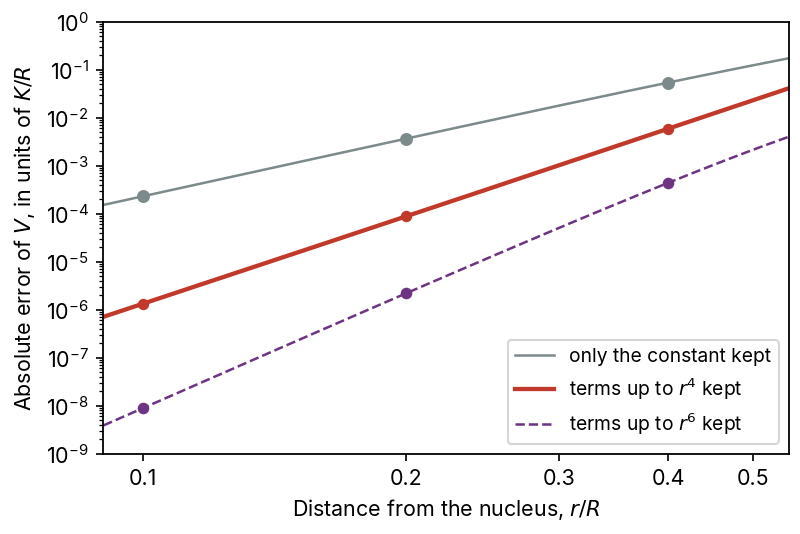

**Problem.** Six rigid point charges $-Ze$ sit at distance $R$ from a metal nucleus, at the corners of an octahedron. An electron moves outward along a threefold axis, midway between three ligands. Up to what radius does the potential energy $V$, truncated after $r^4$, stay within 10 meV of the full sum? Take $Z=2$, $R=200$ pm. The data sheet gives the truncation error along this axis in units of $K/R$, with $K=Ze^2/4\pi\varepsilon_0$.

**1. Find the order of the error.** Divide the height of the red marker at 0.2 by that of the marker at 0.1. The quotient is close to $2^6$, so the error grows as $r^6$. Inversion symmetry removes all odd orders, which makes this the first term omitted. The same test on the grey markers gives the fourth power, because the second-order terms of the six charges cancel.

**2. Fix the prefactor.** At $r/R=0.1$, multiplying the red height by $10^6$ gives about 1.3. Hence

$$\delta V\approx1.3\,\frac{K r^6}{R^7}.$$

**3. Apply the tolerance.** With $e^2/4\pi\varepsilon_0=1440$ eV pm, $K/R=14.4$ eV, and 10 meV is $7\times10^{-4}$ on the vertical axis. The red curve reaches that height at $r/R\approx0.28$, so $r_{\max}\approx56$ pm.

**4. Transfer the result.** At fixed tolerance in eV, the error law gives

$$r_{\max}\propto Z^{-1/6}R^{7/6}.$$

For $Z=1$ and $R=250$ pm, the radius grows by $2^{1/6}\times1.25^{7/6}=1.46$, to about 82 pm. As a check, $K/R$ is now 5.76 eV, the tolerance is $1.7\times10^{-3}$, and the red curve gives $r/R\approx0.33$, again about 82 pm. Halving the charge contributes only 12 percent to the radius; the longer distance contributes 30 percent.

**What the tolerance controls.** This is the error of $V$ at a point. It does not carry over to the d-shell splitting: a product of two d functions has angular degree at most four, so for density inside $R$ the sixth-order term has no matrix elements within the shell. In an f shell it does.

**Your turn.** Keep the $r^6$ term as well. Read $r_{\max}$ for the first set of charges from the purple curve, derive the new exponents of $Z$ and $R$, and transfer the radius to the second set. Then read the second case directly. Both routes should give roughly 120 pm, with the direct reading slightly larger: towards the right edge the purple curve rises less steeply than the eighth power it follows near the nucleus.